BF₂⁺ breakup before deceleration: what moves the energy contamination?

THE QUESTION

A BF₂⁺ beam is extracted at 10 kV and decelerated to 2 keV before it reaches the wafer. Some molecules break up on the way to the decelerator. How do the energies of the fragments, or their number, respond to each of these changes, made one at a time from the same starting point?

A. The extraction voltage is raised to 12 kV, with the final energy held.
B. The final energy is raised to 4 keV, with the extraction voltage held.
C. The molecule contains ¹⁰B instead of ¹¹B.
D. The breakup happens halfway up the decelerating potential instead of before it.
E. The drift path before the decelerator is doubled.

For each change, predict the sign and the size first, then check them against the calculation.

PREMISES AND SYMBOLS

V₁ is the extraction voltage, and eV₂ is the final energy of an intact molecule, with e the elementary charge. The molecule starts from rest and carries charge +e. It enters the drift region with energy eV₁ and then climbs a potential V₁ − V₂, which rises steadily along the beam axis. Its final energy is therefore eV₂.

M is the mass of the molecule, m the mass of a fragment, and μ = m/M the fragment's mass share. The mass of the electron missing from an ion is neglected. The atomic masses used are 11.009 amu for ¹¹B, 10.013 amu for ¹⁰B and 18.998 amu for F.

Except in change D, breakup takes place in the field-free drift region, after mass analysis. Four more premises apply throughout:

• The fragments keep the velocity of the molecule, so no kinetic energy is released in the breakup.
• A fragment is either neutral or carries charge +e, and it keeps that charge.
• The path from the drift region to the wafer is straight, so neutrals can reach the wafer.
• Collisions change no energy other than through the breakup itself.

THE RESULT

The molecule's speed v in the drift region follows from Mv²/2 = eV₁. A fragment with the same speed has energy mv²/2 = μeV₁.

The intended energy of the fragment's atoms is their share of the energy of an intact molecule at the wafer:

(1) K_int = μeV₂

A neutral fragment feels no force in the decelerator and arrives with

(2) K₀ = μeV₁, so that K₀/K_int = V₁/V₂

The mass share cancels in the ratio. Every neutral fragment is too energetic by the same factor.

A charged fragment must climb the whole potential V₁ − V₂, because its charge is that of the whole molecule. Its energy balance is

(3) K₊ = μeV₁ − e(V₁ − V₂)

If K₊ is positive, the fragment arrives with this energy. If K₊ is negative, the fragment stops where the potential it has climbed equals μV₁, and it is turned back. A negative K₊ is thus a shortfall, not a kinetic energy.

Subtracting (1) from (3) gives

(4) K₊ − K_int = −(1 − μ)e(V₁ − V₂)

For a fragment lighter than the molecule and V₁ > V₂, this is negative. A charged fragment that gets through arrives below its intended energy, whereas a neutral one arrives above it.

THE STARTING POINT

For ¹¹BF₂⁺ the three fragments considered here have these values:

Fragment | μ | K_int (keV) | K₀ if neutral (keV) | K₊ if charged (keV)
B | 0.225 | 0.449 | 2.25 | −5.75
F | 0.388 | 0.775 | 3.88 | −4.12
BF | 0.612 | 1.22 | 6.12 | −1.88

The neutrals arrive with 5 times their intended energy. All three charged fragments have a negative balance and are turned back.

CHANGE A: HIGHER EXTRACTION VOLTAGE

Reasoning. A neutral takes a fixed share of the extraction energy and gives none of it back. Its energy must rise in proportion to V₁. The intended energy stays put, because the final energy is held, so the ratio V₁/V₂ rises by the same factor.

For a charged fragment the sign is opposite. Each extra volt of extraction brings it μ electronvolts, but also adds one full volt to the potential it must climb. The net change is −(1 − μ) electronvolts per volt, so the shortfall of a fragment that is turned back grows.

Calculation. Neutral boron goes from 2.25 keV to 2.70 keV, a rise of 20 %. The ratio to the intended energy goes from 5 to 6. The balance of BF⁺ falls by 0.775 keV, from −1.88 keV to −2.65 keV. All three charged fragments are still turned back.

CHANGE B: HIGHER FINAL ENERGY

Reasoning. V₂ does not appear in K₀. The neutrals arrive with the same energy as before, and the contamination ratio falls because the intended energy has risen. Doubling V₂ halves the ratio.

Charged fragments have a lower potential to climb. Their balance rises by the full increase in eV₂, whatever their mass. This can change the outcome from "turned back" to "arrives". Setting K₊ = 0 in (3) gives the threshold

(5) V₂* = (1 − μ)V₁

The heaviest fragment has the lowest threshold, so BF⁺ is the first of the three to get through.

Calculation. Neutral boron stays at 2.25 keV, while its intended energy rises from 0.449 keV to 0.899 keV. The ratio falls from 5 to 2.50.

The threshold for BF⁺ is V₂* = 3.88 kV, which the new setting exceeds. BF⁺ now arrives with 0.123 keV, against an intended 2.45 keV for this pair of atoms. The thresholds for F⁺ and B⁺ are 6.12 kV and 7.75 kV, so these two are still turned back.

The change therefore reduces the relative excess of the neutrals and opens a second kind of contamination. The boron in an arriving BF⁺ carries the share m_B/m_BF of its energy, which is 0.0452 keV. This lies below the intended boron energy, as (4) requires.

CHANGE C: ¹⁰B INSTEAD OF ¹¹B

The mass analyser is reset to pass the lighter molecule, and both voltages are held.

Reasoning. The ratio K₀/K_int contains no mass and cannot change. The energy of neutral boron does change, because its mass share does. Boron becomes lighter, but so does the molecule, and this offsets part of the effect. With the fluorine mass fixed, a small change dm of the boron mass gives

(6) dμ/μ = (1 − μ) dm/m

The boron mass falls by 9.05 %. Multiplying by 1 − μ predicts a fall of 7.01 % in the energy of neutral boron. Neutral fluorine must go the other way, since it keeps its mass in a lighter molecule.

Calculation. The full mass shares give neutral boron 2.09 keV instead of 2.25 keV, a fall of 7.16 %. Neutral fluorine rises from 3.88 keV to 3.96 keV. The intended energies shift by the same percentages, and the ratio stays at 5.

CHANGE D: BREAKUP HALFWAY UP THE POTENTIAL

Let U be the potential that the molecule has already climbed when it breaks up. At that point its energy is e(V₁ − U), and the fragment takes the share μ of it. A neutral keeps this energy. A charged fragment still has to climb V₁ − V₂ − U. Hence

(7) K₀(U) = μe(V₁ − U)
(8) K₊(U) = μe(V₁ − U) − e(V₁ − V₂ − U)

Reasoning. Both energies respond to a later breakup, but with opposite signs. The neutral has shared in the deceleration up to the breakup, so its energy falls by μeU. The charged fragment gains: over the first part of the climb it bore the share μ of the energy loss instead of the whole loss. Its balance rises by (1 − μ)eU. When U reaches V₁ − V₂, both expressions become μeV₂, the intended energy.

Calculation. Halfway up, U = 4 kV. Neutral boron arrives with 1.35 keV instead of 2.25 keV, and its ratio to the intended energy falls from 5 to 3.

The balance of BF⁺ rises from −1.88 keV to −0.326 keV. It is still negative, so BF⁺ is turned back. Setting (8) to zero gives the potential beyond which a breakup lets the charged fragment through:

(9) U* = V₁ − V₂/(1 − μ)

For BF⁺ this is 4.84 kV, or 60.5 % of the full climb. For B⁺ it is 7.42 kV, or 92.8 %.

The neutral and charged curves of each fragment meet at its intended energy when the breakup comes at the end of the climb, U = V₁ − V₂. Plotted are K₀(U) and K₊(U) from (7) and (8) for the B and BF fragments of ¹¹BF₂⁺, with V₁ held at 10 kV and eV₂ at 2 keV. A charged fragment gets through only where its curve lies above zero, and BF⁺ crosses that line at a smaller U than B⁺.

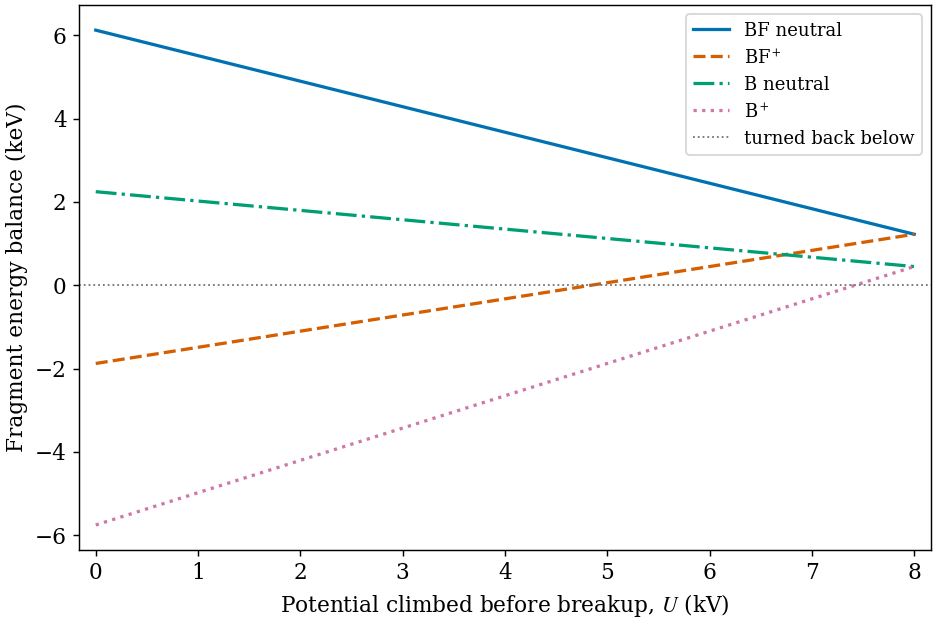

CHANGE E: TWICE THE DRIFT PATH

This change needs a model for the number of breakups. The breakup probability per unit length is taken as constant, and a fraction p = 0.02 of the molecules is assumed to break up on the original path. Each breakup is assumed to give B + F + F⁺, with no further reactions, and all boron is assumed to reach the wafer. Breakup inside the decelerator is left out.

Reasoning. No voltage and no mass has changed, so every fragment energy stays the same. What grows is the number of energetic boron atoms. A molecule survives the doubled path if it survives two equal halves, with probability (1 − p)². The broken fraction becomes

(10) p′ = 1 − (1 − p)² = 2p − p²

This is less than double by p². The mean boron energy at the wafer is the average over intact and broken molecules:

(11) K_mean = (1 − p)μeV₂ + pμeV₁ = μeV₂[1 + p(V₁/V₂ − 1)]

Its relative excess is p multiplied by V₁/V₂ − 1, so it grows by the same factor as p.

Calculation. The broken fraction rises from 0.02 to 0.0396. The excess of the mean boron energy rises from 8 % to 15.8 %.

The dose reading responds as well. Neutral boron brings no charge, and F⁺ is turned back. A counter at the wafer that records the arriving ion charge therefore registers 1 − p charges per boron atom. If it assigns one boron atom to each charge, the true boron dose exceeds the reading by p/(1 − p). This excess rises from 2.04 % to 4.12 %.

THE RESPONSES SIDE BY SIDE

Case | neutral B (keV) | ratio to intended energy | BF⁺ balance (keV)
Start | 2.25 | 5 | −1.88
A | 2.70 | 6 | −2.65
B | 2.25 | 2.50 | 0.123
C | 2.09 | 5 | −1.96
D | 1.35 | 3 | −0.326
E | 2.25 | 5 | −1.88

Changes B and D both lower the ratio for neutrals, by different routes: B raises the intended energy, while D lowers the energy with which the neutral arrives. Change E leaves the whole row as it was and acts on the number of fragments.